Build-up of stimulated Raman and Brillouin scattering from noise

A pump wave of angular frequency ω_p in a transparent medium can give up a photon to create a vibrational quantum (a phonon) of frequency Ω and a photon of the lower frequency ω_S = ω_p − Ω. The new light is called Stokes light. The process is Raman scattering when the phonon is optical and Brillouin scattering when it is acoustic. We derive the flux, the spectrum and the photon statistics of the Stokes light that leaves a pumped medium when no Stokes light is sent in.

1. Premises and conventions

The results hold under six premises.

P1. The medium fills 0 ≤ z ≤ L. The Stokes light travels towards +z with a constant group velocity v in one spatial mode, meaning one transverse profile and one polarisation. It is neither absorbed in the medium nor reflected at its ends.

P2. The pump is a classical monochromatic wave of constant power P. Its depletion is left out, and it has been on long enough for all averages to be stationary.

P3. At each position z the vibration is a harmonic oscillator of frequency Ω whose amplitude decays at the rate Γ, with Γ ≪ Ω. It carries no energy along z.

P4. The damping comes from a reservoir of harmonic oscillators in thermal equilibrium at temperature T. The reservoir has no memory and acts independently at different positions.

P5. The coupling consists of the resonant process pump photon → Stokes photon + phonon and its inverse. Scattering to the higher frequency ω_p + Ω and further scattering of the Stokes light are left out.

P6. The Stokes field entering at z = 0 is in the vacuum state and is uncorrelated with the reservoir.

Without the pump, the mean phonon occupation is the Bose–Einstein value

n_th = 1/[exp(ħΩ/k_BT) − 1].   (1)

We describe the Stokes light and the vibration by envelope operators a(z,t) and b(z,t), from which the fast carrier oscillations have been removed. A dagger marks the adjoint, [X, Y] = XY − YX is the commutator, and ⟨X⟩ is the average. The normalisation at equal times is

[a(z), a†(z′)] = v δ(z − z′),   [b(z), b†(z′)] = δ(z − z′).   (2)

With this choice a†a is a photon flux, in photons per second, and b†b is a number of phonons per unit length. The symbol ω denotes the offset of an angular frequency from ω_S. Fourier transforms are defined by a(z,ω) = ∫ a(z,t) exp(iωt) dt, and integrals without stated limits run over the whole real axis.

2. Equations of motion

By P2 the pump amplitude is an ordinary number. By P5 the interaction then creates or destroys Stokes photons and phonons in pairs:

H = iħκ ∫₀ᴸ (a†b† − ab) dz.   (3)

The constant κ is proportional to the pump amplitude, so κ² is proportional to P. We give the phonon carrier the wave vector of the pump minus that of the Stokes wave, which leaves no position-dependent phase in (3), and we choose its phase so that κ is real and positive.

The Heisenberg equation gives each operator X the rate of change (i/ħ)[H, X] from this interaction. With (2), that rate is vκb† for a and κa for b†. Adding free propagation for the light, and damping for the vibration, gives

∂a/∂z + (1/v) ∂a/∂t = κb†,   (4)

∂b†/∂t = −Γb† + κa + F†.   (5)

Equation (4) says that the vibration scatters pump light into the Stokes wave. Equation (5) says that the Stokes wave, together with the pump, drives the vibration. This loop produces the gain. The operator F(z,t) is the random force that the reservoir exerts along with the damping.

3. Strength of the noise

By P4 the force has zero mean and is delta-correlated in position and time. Its strength is fixed by requiring that the unpumped vibration stay in equilibrium. For κ = 0 the adjoint of (5) has the stationary solution

b(z,t) = ∫₀^∞ exp(−Γs) F(z, t − s) ds.

If ⟨F†(z,t)F(z′,t′)⟩ = D δ(z − z′)δ(t − t′), then ⟨b†(z)b(z′)⟩ is δ(z − z′) times D ∫₀^∞ exp(−2Γs) ds = D/(2Γ). Equilibrium requires this factor to equal n_th. For the opposite order of the operators, (2) requires n_th + 1. Therefore

⟨F†(z,t)F(z′,t′)⟩ = 2Γ n_th δ(z − z′)δ(t − t′),
⟨F(z,t)F†(z′,t′)⟩ = 2Γ(n_th + 1) δ(z − z′)δ(t − t′).   (6)

A thermal state has no preferred phase, so ⟨FF⟩ = 0.

Equation (5) contains F†. Let f(z,ω) be the Fourier transform of F†, so that its adjoint f† is built from F. Transforming (6) gives

⟨f†(z,ω)f(z′,ω′)⟩ = 2Γ(n_th + 1) δ(z − z′) 2πδ(ω − ω′),
⟨f(z,ω)f†(z′,ω′)⟩ = 2Γ n_th δ(z − z′) 2πδ(ω − ω′).   (7)

The incoming light propagates freely and depends on t − z/v, so (2) implies [a(0,t), a†(0,t′)] = δ(t − t′). For the vacuum of P6 this means ⟨a†(0,ω)a(0,ω′)⟩ = 0 and ⟨a(0,ω)a†(0,ω′)⟩ = 2πδ(ω − ω′).

4. Solution and gain

The equations are linear with constant coefficients, so each frequency can be solved separately. The transform replaces ∂/∂t by −iω. Writing β(z,ω) for the transform of b†, we obtain from (5)

β = (κa + f)/(Γ − iω).   (8)

Inserting this into (4) leaves one first-order equation in z:

∂a/∂z = Ka + κf/(Γ − iω),   K = iω/v + κ²/(Γ − iω).   (9)

The imaginary part of K shifts the phase. Twice its real part is the power gain per unit length:

γ(ω) = 2κ²Γ/(Γ² + ω²) = (G/L)/(1 + ω²/Γ²),   G = 2κ²L/Γ.   (10)

The gain line is a Lorentzian whose half width at half maximum is Γ in angular frequency. Its full width in hertz is Γ/π. The number G is the steady gain exponent: a signal at line centre is amplified in power by exp(G). Since κ² is proportional to P, we can write

G = g₀PL/A,   (11)

where A is the effective area of the mode. This relation defines the gain coefficient g₀.

Multiplying (9) by exp(−Kz) and integrating from 0 to L gives the output:

a(L,ω) = exp(KL) a(0,ω) + [κ/(Γ − iω)] ∫₀ᴸ exp[K(L − z)] f(z,ω) dz.   (12)

The first term is the amplified input. The second is the noise injected in each slice dz and amplified over the remaining length L − z.

5. Spectrum of the Stokes light

Define the spectrum S(ω) by ⟨a†(L,ω)a(L,ω′)⟩ = 2πδ(ω − ω′) S(ω). It is a pure number, the photon flux per hertz of bandwidth.

Insert (12). The input term contributes nothing in this order of the operators, and the cross terms vanish by P6. In the noise term, the factor δ(z − z′) of (7) reduces the double integral over position to a single one:

S(ω) = (n_th + 1) [2κ²Γ/(Γ² + ω²)] ∫₀ᴸ exp[γ(L − z)] dz.

The factor in front of the integral is (n_th + 1)γ by (10), and the integral equals [exp(γL) − 1]/γ. Hence

S(ω) = (n_th + 1) {exp[G/(1 + ω²/Γ²)] − 1}.   (13)

The 1 in n_th + 1 is the spontaneous contribution, which remains at T = 0. The term n_th is scattering from thermally excited phonons.

The same calculation with the operators in the opposite order gives exp(γL) + n_th[exp(γL) − 1], where the first term comes from the vacuum input. Subtracting (13) leaves 1. The output therefore has the same commutator as the input, as a freely propagating field must, which checks the noise strengths in (6).

6. Total photon flux

Transforming back to time, the flux Φ = ⟨a†(L,t)a(L,t)⟩ is the integral of S over dω/2π. With x = ω/Γ,

Φ = (n_th + 1) (Γ/2π) J(G),   J(G) = ∫ {exp[G/(1 + x²)] − 1} dx.   (14)

Substitute x = tan θ, so that 1/(1 + x²) = cos²θ and θ runs from −π/2 to π/2:

J = ∫ [exp(G cos²θ) − 1] d(tan θ).

Now integrate by parts. Near the ends the bracket tends to G cos²θ, so the boundary term behaves as G sin θ cos θ and vanishes. The derivative of the bracket is −2G sin θ cos θ exp(G cos²θ), and multiplying it by −tan θ gives

J = 2G ∫ sin²θ exp(G cos²θ) dθ,   −π/2 ≤ θ ≤ π/2.   (15)

Next put φ = 2θ, with sin²θ = (1 − cos φ)/2 and cos²θ = (1 + cos φ)/2. The integrand is even in φ, so

J = G exp(G/2) ∫₀^π (1 − cos φ) exp[(G/2) cos φ] dφ.

The modified Bessel functions of integer order k have the representation I_k(y) = (1/π) ∫₀^π cos(kφ) exp(y cos φ) dφ. Thus J = πG exp(G/2)[I₀(G/2) − I₁(G/2)], and the flux per spatial mode is

Φ = (n_th + 1) (Γ/2) G exp(G/2) [I₀(G/2) − I₁(G/2)].   (16)

The spectrum is symmetric about ω_S, so the Stokes power is ħω_SΦ. Each Stokes photon costs one pump photon. Premise P2 therefore requires the converted fraction η = ħω_pΦ/P to be much smaller than 1.

7. Weak and strong pumping

For G ≪ 1, expand the exponential in (14). The integrals of 1/(1 + x²) and of its square are π and π/2, so J = πG + πG²/4 + … and

Φ = (n_th + 1) (ΓG/2) (1 + G/4 + …).   (17)

The leading term equals (n_th + 1)κ²L. It is proportional to pump power and to length, and it describes spontaneous scattering. The term G/4 is the first stimulated correction.

For G ≫ 1, put s = sin θ in (15):

J = 2G exp(G) ∫₋₁¹ s² exp(−Gs²) (1 − s²)^(−1/2) ds.

The Gaussian factor confines s to values of order 1/√G. By Laplace's method we expand (1 − s²)^(−1/2) = 1 + s²/2 + … and extend the limits to infinity. The integrals of s² exp(−Gs²) and s⁴ exp(−Gs²) are √π/(2G^(3/2)) and 3√π/(4G^(5/2)). They give J = √(π/G) exp(G)[1 + 3/(4G) + …], and so

Φ = (n_th + 1) Γ exp(G)/[2√(πG)] × [1 + 3/(4G) + …].   (18)

To leading order, the output equals that of an input of n_th + 1 photons per second per hertz, spread over a bandwidth of Γ/[2√(πG)] hertz and amplified by exp(G).

The sensitivity to pump power follows from differentiating (14) under the integral sign. The substitution x = tan θ gives dJ/dG = π exp(G/2) I₀(G/2). Since G is proportional to P,

d ln Φ/d ln P = I₀(G/2)/[I₀(G/2) − I₁(G/2)].   (19)

This slope tends to 1 at low gain, by (17), and approaches G − 1/2 at high gain, by (18). The flux passes smoothly from linear to exponential growth, so a threshold has to be defined by a convention, such as a chosen value of η.

The full flux (16) is compared in the figure with the leading terms of (17) and (18), all divided by (n_th + 1)Γ so that they depend on G alone. The spontaneous term follows the flux at low gain but is already 25 % too low at G = 1. The high-gain term is far too large at small G and approaches the flux from below at large G, where it is 5.5 % too low at G = 15.

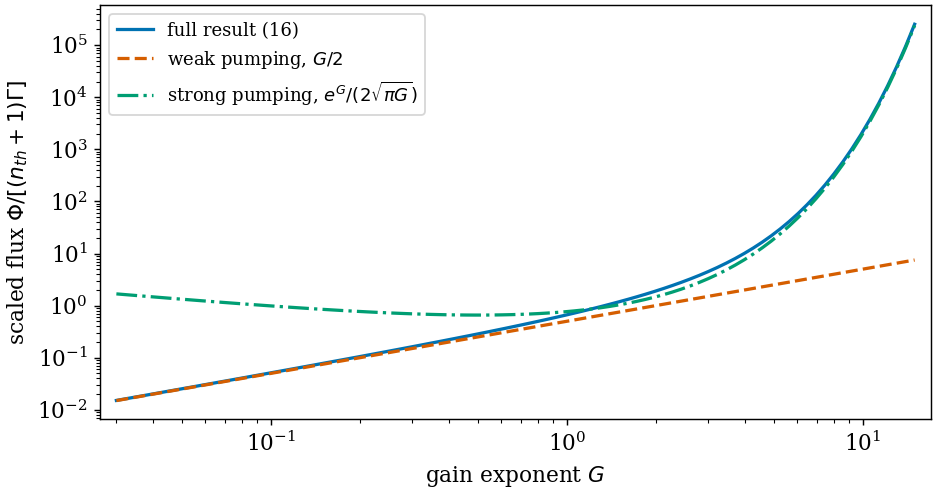

8. Narrowing of the line

Let Δω be the half width at half maximum of S. Setting S(Δω) = S(0)/2 in (13) gives

exp[G/(1 + Δω²/Γ²)] = [exp(G) + 1]/2.

Taking the logarithm and solving for Δω,

Δω = Γ √( G/ln{[exp(G) + 1]/2} − 1 ).   (20)

For G → 0 the logarithm tends to G/2 and Δω tends to Γ. Spontaneous scattering thus has the width of the gain line. For G ≫ 1 the logarithm approaches G − ln 2, and

Δω ≈ Γ √[ln 2/(G − ln 2)] ≈ Γ √(ln 2/G).   (21)

The line narrows because the Lorentzian stands in the exponent, so that the centre is amplified more than the wings. Expanding that exponent about ω = 0 shows that the line becomes a Gaussian at high gain, S ≈ (n_th + 1) exp(G) exp(−Gω²/Γ²), whose half width is the last form of (21).

9. Photon statistics

The vacuum and a thermal state of harmonic oscillators are Gaussian states with zero mean. By (12) the output is a linear combination of the input field and the reservoir force, so it is Gaussian too, at every G. Wick's theorem then applies: the average of a product of field operators is the sum, over all ways of pairing them, of the products of the pair averages. Pairs of the type ⟨aa⟩ and ⟨a†a†⟩ vanish, because they vanish for both sources.

In this section a(t) means a(L,t). The normalised field correlation is

g₁(τ) = ⟨a†(t)a(t + τ)⟩/Φ = (1/Φ) ∫ S(ω) exp(−iωτ) dω/2π.

The normalised intensity correlation is g₂(τ) = ⟨a†(t)a†(t + τ)a(t + τ)a(t)⟩/Φ². Two pairings survive in it. One joins operators at equal times and gives 1, and the other joins operators at different times and gives |g₁|². Hence

g₂(τ) = 1 + |g₁(τ)|²,   g₂(0) = 2.   (22)

To find the full distribution, select one temporal mode with a waveform u(t), normalised by ∫ |u|² dt = 1. Its operator c = ∫ u*(t)a(t) dt obeys [c, c†] = 1. Let m be its photon number and N = ⟨c†c⟩ the mean of m. There are k! ways to pair k operators c† with k operators c, so

⟨m(m − 1)…(m − k + 1)⟩ = ⟨(c†)ᵏcᵏ⟩ = k! Nᵏ.

The binomial expansion of (1 − y)ᵐ then gives the generating function ⟨(1 − y)ᵐ⟩ = Σ (−yN)ᵏ = 1/(1 + yN), first for small y and then by analytic continuation. The probability of m photons is the coefficient of (1 − y)ᵐ. Writing the denominator as 1 + N − N(1 − y) and expanding gives

p(m) = Nᵐ/(1 + N)^(m+1).   (23)

This is the thermal, or Bose–Einstein, distribution, with variance N + N². Within P1 to P6, amplification raises N but leaves the standard deviation of the photon number in one mode larger than its mean.

The duration of a fluctuation is measured by the coherence time τ_c = ∫ |g₁(τ)|² dτ. By Parseval's theorem it equals (1/Φ²) ∫ S² dω/2π. The identity [exp(y) − 1]² = [exp(2y) − 1] − 2[exp(y) − 1] reduces this integral to the function J of (14):

τ_c = (2π/Γ) [J(2G) − 2J(G)]/J(G)².   (24)

With the expansions of section 7, τ_c tends to 1/Γ at low gain and approaches √(2πG)/Γ at high gain.

An ideal detector that counts for a time t_d registers a number M with mean Φt_d. The average ⟨M(M − 1)⟩ is the integral of Φ²g₂ over both detection times. For t_d ≫ τ_c, (22) makes it (Φt_d)² + Φ²t_dτ_c. The variance divided by the squared mean is then

Var(M)/⟨M⟩² = 1/(Φt_d) + τ_c/t_d.   (25)

The first term is shot noise. The second is the thermal intensity noise, averaged over t_d/τ_c coherence times.

10. Application to Brillouin scattering

The pump enters (4) and (5) through the constant κ, so the equations have the same form for either direction of the pump. In backward Brillouin scattering the pump travels towards −z. The phonon wave number q is then the sum of the pump and Stokes wave numbers, and Ω = v_a q, where v_a is the sound velocity.

For backward scattering that satisfies P1 to P6, (13) to (25) hold with the acoustic values of Ω, Γ and g₀. If ħΩ ≪ k_BT, (1) gives n_th + 1 ≈ k_BT/(ħΩ), and the build-up starts mainly from thermal phonons. If ħΩ ≫ k_BT, it starts mainly from spontaneous emission.

11. Illustration: the diamond Raman line

Take the optical phonon of diamond at 1332 cm⁻¹ (compiled value, arXiv:cond-mat/0412643, temperature not stated) and use it at T = 300 K. Then Ω/2π = 39.9 THz and ħΩ = 165 meV. Equation (1) gives n_th = 0.00168, so the spontaneous contribution dominates. A pump at a vacuum wavelength of 1064 nm produces Stokes light at 1240 nm.

Consider a model single-mode waveguide of length L = 10 mm with three assumed parameters: a half width Γ/2π = 30 GHz, a gain coefficient g₀ = 10 cm/GW and an effective area A = 2 µm². The numbers that follow belong to this model. The ratio Γ/Ω is 7.51 × 10⁻⁴, in line with P3, and (11) gives a gain exponent of 0.500 per watt of pump power.

The table lists the flux (16), the Stokes power, the full width Δω/π from (20) and the coherence time (24). The last column is the leading term of (18) divided by (16).

G | P (W) | Φ (1/s) | Stokes power (W) | Full width (GHz) | τ_c (ps) | Ratio
0.1 | 0.200 | 9.68 × 10⁹ | 1.55 × 10⁻⁹ | 58.5 | 5.44 | 19.2
1 | 2 | 1.25 × 10¹¹ | 2.01 × 10⁻⁸ | 47.0 | 6.94 | 1.15
5 | 10 | 4.45 × 10¹² | 7.12 × 10⁻⁷ | 23.9 | 20.2 | 0.795
10 | 20 | 4.07 × 10¹⁴ | 6.52 × 10⁻⁵ | 16.4 | 36.4 | 0.912
15 | 30 | 4.76 × 10¹⁶ | 0.00762 | 13.2 | 47.2 | 0.945

The converted fraction is largest in the last row, where η = 2.96 × 10⁻⁴, so every row meets the requirement η ≪ 1.

Define the threshold as the pump power at which η reaches 1 %. Solving ħω_pΦ = ηP with (11) and (16) gives G = 18.9 and P = 37.8 W. The Stokes power there is 0.324 W, which equals an input of 2.05 nW amplified by exp(G). The slope (19) is 18.3. The full width has fallen from the spontaneous value of 60 GHz to 11.7 GHz, a factor of 0.195, for which the high-gain form √(ln 2/G) gives 0.192.

The coherence time at this threshold is 54.1 ps. For an ideal detector that counts for 10 ns, (25) gives a relative standard deviation of 7.35 %, whereas the shot-noise term taken alone would give 7.03 × 10⁻⁴ %.